SURFACE BARRIER AGAINST A VORTEX IN A SUPERCONDUCTING WIRING LINE
Solution key, 20 marks

Problem

A long metal wiring line of a chip is a type-II superconductor with smooth, flat side faces. A magnetic field H is applied along the line. The width and thickness of the line are taken as large compared with the penetration depth λ, so the region near one face is treated as the half-space x > 0 with vacuum at x < 0. One straight vortex lies parallel to the face at depth x.

Find by two independent methods the Gibbs energy G(x) per unit length of the vortex, the field H_en at which the barrier against entry vanishes, and the range of fields in which a barrier against exit exists. Evaluate the results for a model line with assumed λ = 200 nm and assumed coherence length ξ = 10 nm. State what each method assumes.

Conventions

SI units are used. The field and the vortex point along +z, and b(x, y) is the z-component of the flux density. The flux quantum is Φ₀ = πħ/e with e > 0. G is counted from the state without a vortex. K₀ and K₁ are modified Bessel functions of the second kind. The abbreviation E₀ = Φ₀²/(4πμ₀λ²) is an energy per length. The core has radius ξ, with ξ ≪ λ.

Answer to be derived

G(x) = Φ₀[H exp(−x/λ) − H + H_c1] − E₀ K₀(2x/λ)

H_en = Φ₀/(4πμ₀λξ) = H_c/√2

The exit barrier of a single vortex exists for every H > 0 below H_en, and its height tends to zero as H → 0.

DERIVATION A: ENERGY WITH AN IMAGE ANTIVORTEX (8 marks)

A1. Field. For a vortex at (x₀, 0) the London equation is

b − λ²∇²b = Φ₀ δ(x − x₀) δ(y).

In the vacuum, curl b = 0 makes b uniform, so b = μ₀H on the face x = 0. Write b = b₁ + b₂ with

b₁ = μ₀H exp(−x/λ)
b₂ = [Φ₀/(2πλ²)] [K₀(r/λ) − K₀(r′/λ)].

Here r is the distance from the vortex and r′ the distance from an image antivortex at (−x₀, 0). The first K₀ term carries the source, because K₀(r/λ) has the area integral 2πλ². The image lies outside the metal and adds no source there. On the face r = r′, so b₂ = 0 and the boundary condition holds.

A2. Gibbs energy. At fixed H the energy per length is

∫ dA { [b² + λ²|∇b|²]/(2μ₀) − H b },

taken over the half-space. Subtracting its value for b = b₁ leaves three terms.

Self term. Integrate by parts outside a circle of radius ξ around the vortex. The face contributes nothing because b₂ = 0 there. On the circle, λ² times the outward flux of −∇b₂ tends to Φ₀ for ξ ≪ λ and ξ ≪ x₀. Hence

(1/2μ₀) ∫ dA [b₂² + λ²|∇b₂|²] = Φ₀ b₂(core)/(2μ₀) = E₀ [K₀(ξ/λ) − K₀(2x₀/λ)].

Cross term. Moving the derivatives onto b₁ gives

(1/μ₀) ∫ dA [b₁b₂ + λ²∇b₁·∇b₂] = (1/μ₀) ∫ dA b₂(b₁ − λ²∇²b₁) = 0.

The face term vanishes with b₂. The term from the core circle is at most of order ξ b₂(core) and vanishes as ξ → 0, since b₂ diverges there as a logarithm.

Field term. The function w = 1 − exp(−x/λ) obeys w − λ²∇²w = 1 and w(0) = 0. Both w and b₂ vanish on the face, so Green's theorem gives

∫ dA b₂ = ∫ dA b₂(w − λ²∇²w) = ∫ dA w(b₂ − λ²∇²b₂) = Φ₀[1 − exp(−x₀/λ)].

This term contributes −HΦ₀[1 − exp(−x₀/λ)].

A3. Sum. Far from the face the sum tends to E₀K₀(ξ/λ) − Φ₀H. It vanishes at the lower critical field, which is therefore

H_c1 = E₀K₀(ξ/λ)/Φ₀.

With x₀ renamed x, the three terms add up to

G(x) = Φ₀[H exp(−x/λ) − H + H_c1] − E₀K₀(2x/λ).

A4. Stationary point. Since dK₀(z)/dz = −K₁(z),

dG/dx = −(Φ₀H/λ) exp(−x/λ) + (2E₀/λ) K₁(2x/λ).

This is zero where H = S(x), with

S(x) = [Φ₀/(2πμ₀λ²)] exp(x/λ) K₁(2x/λ).

The representation K₁(z) = ∫₀^∞ exp(−z cosh t) cosh t dt gives

exp(u) K₁(2u) = ∫₀^∞ exp[−u(2 cosh t − 1)] cosh t dt,  u = x/λ.

Because 2 cosh t − 1 ≥ 1, S falls strictly from infinity at x → 0 to zero at x → ∞. Each H > 0 thus has one stationary point x_m. G rises for x < x_m and falls for x > x_m, so x_m is a maximum.

A5. Entry. The entry criterion is a premise: the vortex starts as a separate line at x = ξ, and G(x) is extended down to that depth. The barrier is gone when x_m reaches ξ, that is at H = S(ξ). For ξ ≪ λ, zK₁(z) → 1 gives

H_en = Φ₀/(4πμ₀λξ).

The Ginzburg-Landau relation H_c = Φ₀/(2√2 πμ₀λξ) turns this into H_en = H_c/√2. A start at x = cξ, with c a fixed number, would give H_en/c. The choice of c sets the numerical factor; the scale Φ₀/(μ₀λξ), which is that of H_c, follows from the energy together with the premise that the starting depth is proportional to ξ.

A6. Exit. A vortex deep inside must climb from G(∞) to G(x_m). Inserting H = S(x_m) gives the height

G(x_m) − G(∞) = E₀[2K₁(2x_m/λ) − K₀(2x_m/λ)].

The representation of K₁ and K₀(z) = ∫₀^∞ exp(−z cosh t) dt show that K₁ > K₀, so the height is positive for every H > 0. As H → 0, x_m → ∞ and the height tends to zero. At H = 0, dG/dx > 0 at every depth and no barrier remains.

Step A6 is illustrated by G(x) from x = ξ inward at four applied fields, for the model line with λ = 200 nm and ξ = 10 nm. Each curve with H > 0 passes through a maximum and then falls towards G(∞), whether that value is positive, zero or negative. The curve for H = 0 rises throughout.

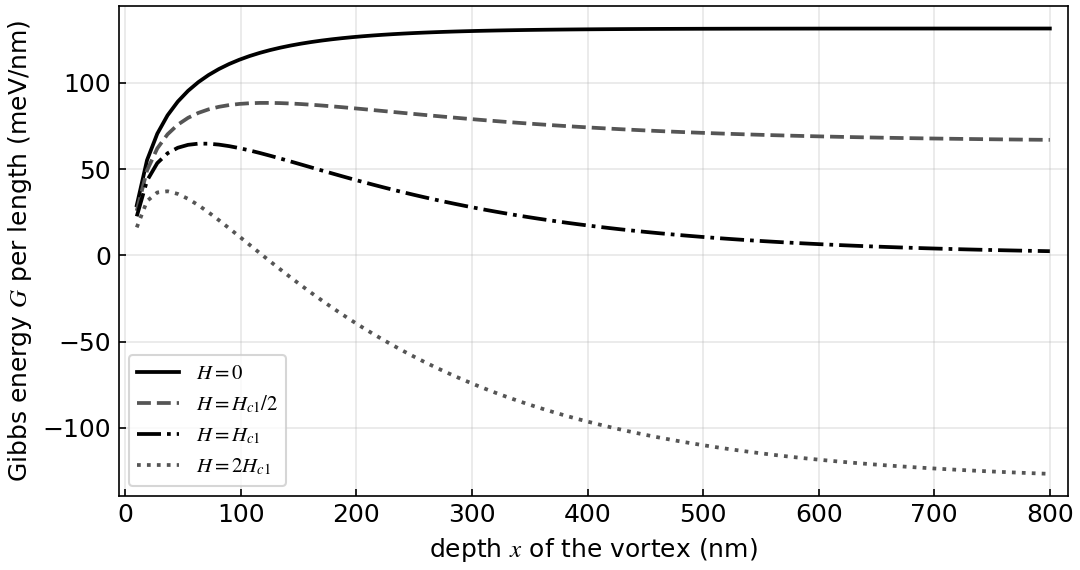

DERIVATION B: FORCE FROM THE SCREENING CURRENT (7 marks)

B1. Field by Fourier transform. No image is introduced. Transform the London equation along y with wave number k, and let q = √(k² + 1/λ²). In an unbounded metal the transformed vortex field is

[Φ₀/(2λ²q)] exp(−q|x − x₀|),

whose slope jumps by −Φ₀/λ² at x₀, as the source requires. The face demands that the vortex part vanish at x = 0. The homogeneous solution that decays inward and achieves this is the reaction field

−[Φ₀/(2λ²q)] exp[−q(x + x₀)].

B2. Force. The current density is J = curl b/μ₀, so J_y = −(1/μ₀) ∂b/∂x. The Lorentz force per length on the vortex is J × Φ₀ẑ, whose x-component is f = Φ₀J_y. The vortex's own circular current gives no net force by symmetry. The applied field and the reaction field remain. Transforming back at y = 0 and setting x = x₀ after differentiation, then renaming x₀ as x, gives

f(x) = (Φ₀H/λ) exp(−x/λ) − [Φ₀²/(2πμ₀λ²)] I(x),

I(x) = ∫₀^∞ exp(−2qx) dk.

The first term pushes the vortex inward and the second pulls it to the face.

B3. Entry. The two forces balance where

H = [Φ₀/(2πμ₀λ)] exp(x/λ) I(x) = [Φ₀/(2πμ₀λ)] ∫₀^∞ exp[−x(2q − 1/λ)] dk.

Since 2q − 1/λ ≥ 1/λ, the right side falls strictly with x, from infinity to zero. For each H > 0 there is one balance point x_m, with outward force for x < x_m and inward force for x > x_m. With s = 2kx,

2x I(x) = ∫₀^∞ exp[−√(s² + 4x²/λ²)] ds → 1  for x/λ → 0.

A vortex that starts at x = ξ ≪ λ is drawn in without a barrier once H reaches

H_en = [Φ₀/(2πμ₀λ)] · 1/(2ξ) = Φ₀/(4πμ₀λξ).

B4. Exit. Beyond x_m the force is directed inward. Moving a vortex from deep inside to x_m therefore costs positive work for every H > 0. At H = 0 the inward term is absent and the force is outward at every depth.

B5. Gibbs energy. Deep inside, one vortex adds the flux Φ₀, so dG(∞)/dH = −Φ₀. By definition G(∞) = 0 at H = H_c1. Hence G(∞) = Φ₀(H_c1 − H). With f = −dG/dx,

G(x) = G(∞) + ∫ₓ^∞ f(x′) dx′.

The applied part integrates to Φ₀H exp(−x/λ). In the other part, the integral of exp(−2qx′) over x′ is exp(−2qx)/(2q), and k = sinh(t)/λ gives

∫₀^∞ exp(−2qx)/(2q) dk = K₀(2x/λ)/2.

The result is

G(x) = Φ₀[H exp(−x/λ) − H + H_c1] − E₀K₀(2x/λ),

in agreement with Derivation A.

NUMBERS FOR THE MODEL LINE (3 marks)

All values follow from the assumed λ and ξ and belong to the model.

Energy scale: E₀ = 42.3 meV/nm
Lower critical field: μ₀H_c1 = 0.0128 T
Entry field for ξ ≪ λ: μ₀H_en = 0.0823 T
Thermodynamic field: μ₀H_c = 0.116 T

Without the limit ξ ≪ λ in the last step, μ₀S(ξ) = 0.0852 T, which is 3.6 % above the limiting value.

Exit barrier at three applied fields:

μ₀H = 0.04 T: x_m = 21.8 nm, height 298 meV/nm
μ₀H = 0.004 T: x_m = 171 nm, height 10.6 meV/nm
μ₀H = 0.0004 T: x_m = 502 nm, height 0.181 meV/nm

The first field lies between H_c1 and H_en. There G(∞) < 0, yet a vortex starting at x = ξ still faces an entry barrier G(x_m) − G(ξ) = 9.57 meV/nm. The other two fields lie below H_c1. There G(∞) > 0, and the exit barrier makes a vortex already inside metastable.

WHAT EACH ROUTE ASSUMES (2 marks)

Both routes assume London electrodynamics with uniform λ, a flat face, a field parallel to it, one straight vortex and no pinning. Both take x = ξ as the starting depth and use ξ ≪ λ for the closed form of H_en.

Derivation A further assumes the London free energy, with the core represented by a cutoff at radius ξ. From these it obtains H_c1 as well as G(x).

Derivation B further assumes the Lorentz force law for a vortex and a symmetric core current. The force needs no core energy. H_c1 enters as a given constant of the bulk, through the thermodynamic condition G(∞) = 0.